Vortex-entry barrier and power-law dark counts in a thin strip

SUMMARY

A vortex and one image vortex of opposite sign give the barrier U₁ = E₀ ln(I_v/I) in closed form. Its Arrhenius factor is (I/I_v)^ν with ν = E₀/(k_B T). A strip with two edges needs an infinite row of images. Its barrier is lower than U₁, by less than E₀/(6i²), where i is the scaled current defined below. The derivation, the numbers and the comparison follow.

PREMISES AND CONVENTIONS

• SI units. A superconducting film of thickness d has London depth λ and coherence length ξ. The strip occupies 0 < x < w and carries the current I along y.
• The width w is much smaller than the Pearl length Λ = 2λ²/d. The magnetic field of the sheet current is therefore dropped from the London equation.
• λ does not depend on the current or on position. The vortex core is a disc of radius ξ, and its condensation energy is left out.
• Φ₀ = h/(2q) is the flux quantum, with q the elementary charge. The letter e means Euler's number.
• The energy is zero when no vortex is present. The barrier is the maximum of the vortex energy U(x) above this zero.
• The signs of vortex and current are chosen so that the current pushes the vortex towards larger x.

Three abbreviations carry the whole calculation:

E₀ = Φ₀² d/(4π μ₀ λ²)
i = I Φ₀/(π E₀)
g = 2w/(π ξ)

E₀ is an energy; i and g are pure numbers.

STEP 1: ONE VORTEX, ONE IMAGE

Take first a film that fills the half-plane x > 0 and carries the uniform sheet current I/w. Here w serves to convert a current into a sheet current. The film has one edge, so one image is enough.

With the field dropped, the sheet current K of the vortex obeys

(μ₀λ²/d) (curl K)_z = Φ₀ δ(r − r₀).

Write K_x = ∂G/∂y and K_y = −∂G/∂x. Then −∇²G = (Φ₀ d/(μ₀λ²)) δ(r − r₀). No current may cross the edge, so G is constant there, and we set it to zero. For a vortex at distance x from the edge, the solution is

G = (Φ₀ d/(2π μ₀λ²)) ln(r′/r),

where r is the distance to the vortex and r′ the distance to its mirror image at −x. On the edge r = r′, so G = 0 as required.

The kinetic energy is (μ₀λ²/(2d)) ∫K² dA. Since K² = |∇G|², an integration by parts turns it into Φ₀G/2, with G taken at the core radius. We fix the core cutoff by r = ξ and r′ = 2x. This gives the self-energy

E₀ ln(2x/ξ).

The force confirms the factor. At the vortex, the image produces a sheet current of size Φ₀ d/(2π μ₀λ²)/(2x). Multiplied by Φ₀, this is a pull of E₀/x towards the edge, which equals the derivative of the self-energy.

The transport current exerts the Lorentz force Φ₀ I/w away from the edge. Its work over the distance x is Φ₀ I x/w. The total energy is

U₁(x) = E₀ ln(2x/ξ) − Φ₀ I x/w.

With the scaled position θ = πx/w this reads

U₁/E₀ = ln(gθ) − iθ.

STEP 2: THE POWER LAW

The derivative 1/θ − i vanishes at θ₁ = 1/i. The second derivative, −1/θ², is negative, so this point is the maximum. In lengths,

x₁ = w/(π i) = w E₀/(Φ₀ I).

Insert it:

U₁ = E₀ [ln(g/i) − 1] = E₀ ln(g/(e i)).

Define I_v as the current at which this vanishes, that is, i = g/e:

I_v = 2 w E₀/(e ξ Φ₀).

Then

U₁ = E₀ ln(I_v/I) for 0 < I < I_v,
exp(−U₁/(k_B T)) = (I/I_v)^ν, with ν = E₀/(k_B T).

The logarithm comes from the image. The current moves the maximum to a distance proportional to 1/I, and the self-energy at that distance is logarithmic in it. The work term at the maximum is E₀ whatever the current, and it supplies the factor 1/e in I_v.

The image cannot be left out. A lone vortex, cut off at an outer radius R, has energy E₀ ln(R/ξ), which does not depend on x. The total energy then falls linearly with x and has no interior maximum.

The position of the maximum can also be written x₁ = (eξ/2)(I_v/I). For I < I_v it lies farther than eξ/2 from the edge, and so outside one core radius.

STEP 3: FROM BARRIER TO DARK COUNTS

Add two premises: each thermally activated crossing gives one dark count, and the attempt rate Ω does not depend on I. The dark-count rate is then

R₁ = Ω (I/I_v)^ν.

On a plot of ln R₁ against ln I this is a straight line of slope ν. If Ω itself varies as I^a, the slope becomes ν + a. The exponent of the Arrhenius factor and that of the count rate are equal when a = 0.

STEP 4: THE STRIP WITH TWO EDGES

A second edge at x = w reflects the vortex and its image again and again. Vortices of the original sign sit at x + 2nw, and those of opposite sign at −x + 2nw, for all integers n. Pairing n with −n, the self-energy becomes

E₀ ln[ (2x/ξ) ∏ (1 − x²/(n²w²)) ], n = 1, 2, 3, …

Euler's product for the sine turns this into E₀ ln(g sin θ). The transport current in the strip is uniform, because its curl vanishes and it has no component across the edges. Its work is therefore the same as before, and

U_s/E₀ = ln(g sin θ) − iθ.

The derivative cot θ − i vanishes at θ_s = arccot i, where sin θ_s = 1/√(1 + i²). The second derivative is −1/sin²θ, so this is a maximum. The general barrier is

U_s = E₀ { ln[ 2w/(π ξ √(1 + i²)) ] − i arccot i }.

An antivortex entering from x = w meets the same barrier by symmetry. Its contribution changes Ω and leaves the exponent alone.

STEP 5: HOW CLOSE ARE THE TWO?

Subtract the one-image barrier and call the result E₀ D:

D(i) = 1 − i arccot i − ½ ln(1 + 1/i²).

Its derivative is D′ = 1/i − arctan(1/i), using arccot i = arctan(1/i) for i > 0. For z > 0, arctan z lies between z − z³/3 and z. Hence D′ lies between 0 and 1/(3i³). Since D tends to zero for large i, integration from i to infinity gives

0 < −D < 1/(6i²).

So the strip has the lower barrier, and U_s − U₁ tends to zero as i grows. This proves the logarithmic limit of the general formula.

The Arrhenius factor needs a stricter condition, because the barrier is divided by k_B T before it is exponentiated. The ratio of the two factors is

Q = exp(−U_s/(k_B T)) / exp(−U₁/(k_B T)) = exp(−νD),

and it obeys 1 < Q < exp(ν/(6i²)). The condition i² ≫ ν/6 therefore ensures that Q is close to 1. When ν is large, i ≫ 1 alone does not ensure this.

The local slope tells the same story. From the formula for U_s,

d(−U_s/(k_B T))/d(ln I) = ν i arccot i,

which is smaller than ν and tends to ν for large i.

NUMBERS FOR A MODEL STRIP

The model detector strip is 120 nm wide and is held at 4 K. Its assumed parameters are d = 5 nm, λ = 500 nm and ξ = 5 nm. The results below belong to this model, not to a particular material.

Pearl length: Λ = 100 µm, more than 100 times w
Energy scale: E₀ = 33.8 meV
Exponent: ν = 98.1
Width parameter: g = 15.3
Current scale: I_v = 46.2 µA

Now choose three bias currents as fractions of I_v. Barriers are given in units of k_B T.

I/I_v | i | x₁ (nm) | x_s (nm) | U₁/k_BT | U_s/k_BT | Q
0.7 | 3.93 | 9.71 | 9.51 | 35.0 | 33.9 | 2.82
0.8 | 4.50 | 8.49 | 8.36 | 21.9 | 21.1 | 2.22
0.9 | 5.06 | 7.55 | 7.45 | 10.3 | 9.70 | 1.88

Read the last row from left to right. The two maxima lie at nearly the same place, and the barriers differ by 6.1 % of U₁. The Arrhenius factors nevertheless differ by the factor 1.88. The reason is the condition from Step 5: here i² = 25.6, while ν/6 = 16.3.

The growth of the dark counts between two currents is less sensitive, because part of Q cancels. Raising I/I_v from 0.8 to 0.9 at constant Ω multiplies the rate by

1.04 × 10⁵ with one image,
8.80 × 10⁴ with all images.

The local slope of the strip at I/I_v = 0.9 is 96.8, against ν = 98.1 for the one-image model.

THE TWO ENDS OF THE CURRENT RANGE

Near I_v: the one-image barrier vanishes at I = I_v. The strip barrier is lower, so it vanishes earlier, at I/I_v = 0.9947 for the model strip.

Near zero current: U₁ grows without bound as I tends to zero, because x₁ moves away from the edge without limit. In the strip the maximum stops at the centre, x = w/2, and the barrier tends to the finite value E₀ ln g, which is 92.2 meV here. The power law therefore belongs to currents at which the maximum sits close to one edge compared with w.

I/I_v is varied on a logarithmic axis in the figure, which shows both barriers in units of E₀ for fixed w = 120 nm and ξ = 5 nm. The one-image barrier is a straight line, the power law. The strip barrier follows it closely near I_v and bends away at lower currents towards ln g = 2.73.

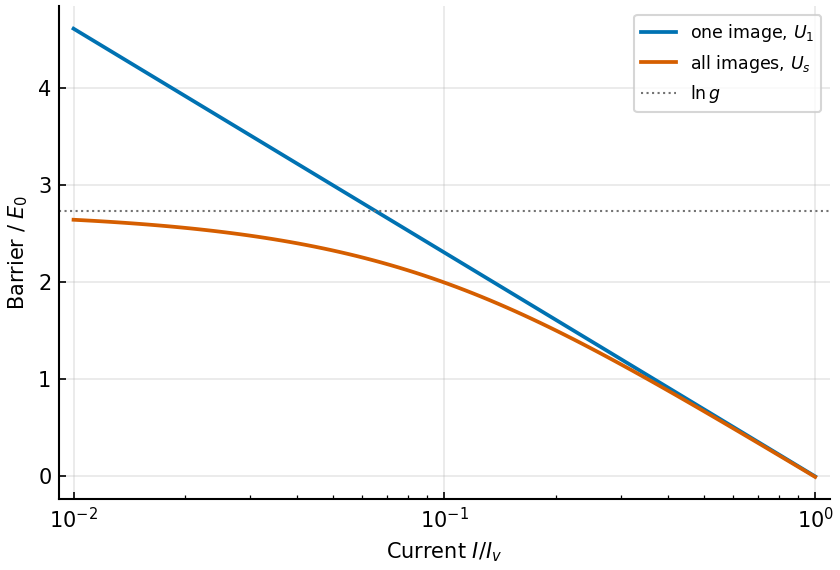

WORKED CHECK

Question: by what factor does the one-image dark-count rate change when the current drops by 1 %, with Ω constant?

Answer: I_v cancels from the ratio, leaving (1 − 1/100)^ν = 0.373. Neither ξ nor w enters. The film enters through d/λ², and the temperature through k_B T and any change of λ with T.

RESULT TO REMEMBER

One vortex and one image: U₁ = E₀ ln(I_v/I), with Arrhenius factor (I/I_v)^ν.
All images: U_s = U₁ + E₀ D, with 0 < −D < 1/(6i²).
Barrier difference small compared with E₀: ensured by i² ≫ 1/6.
Arrhenius factors in a ratio close to 1: ensured by i² ≫ ν/6.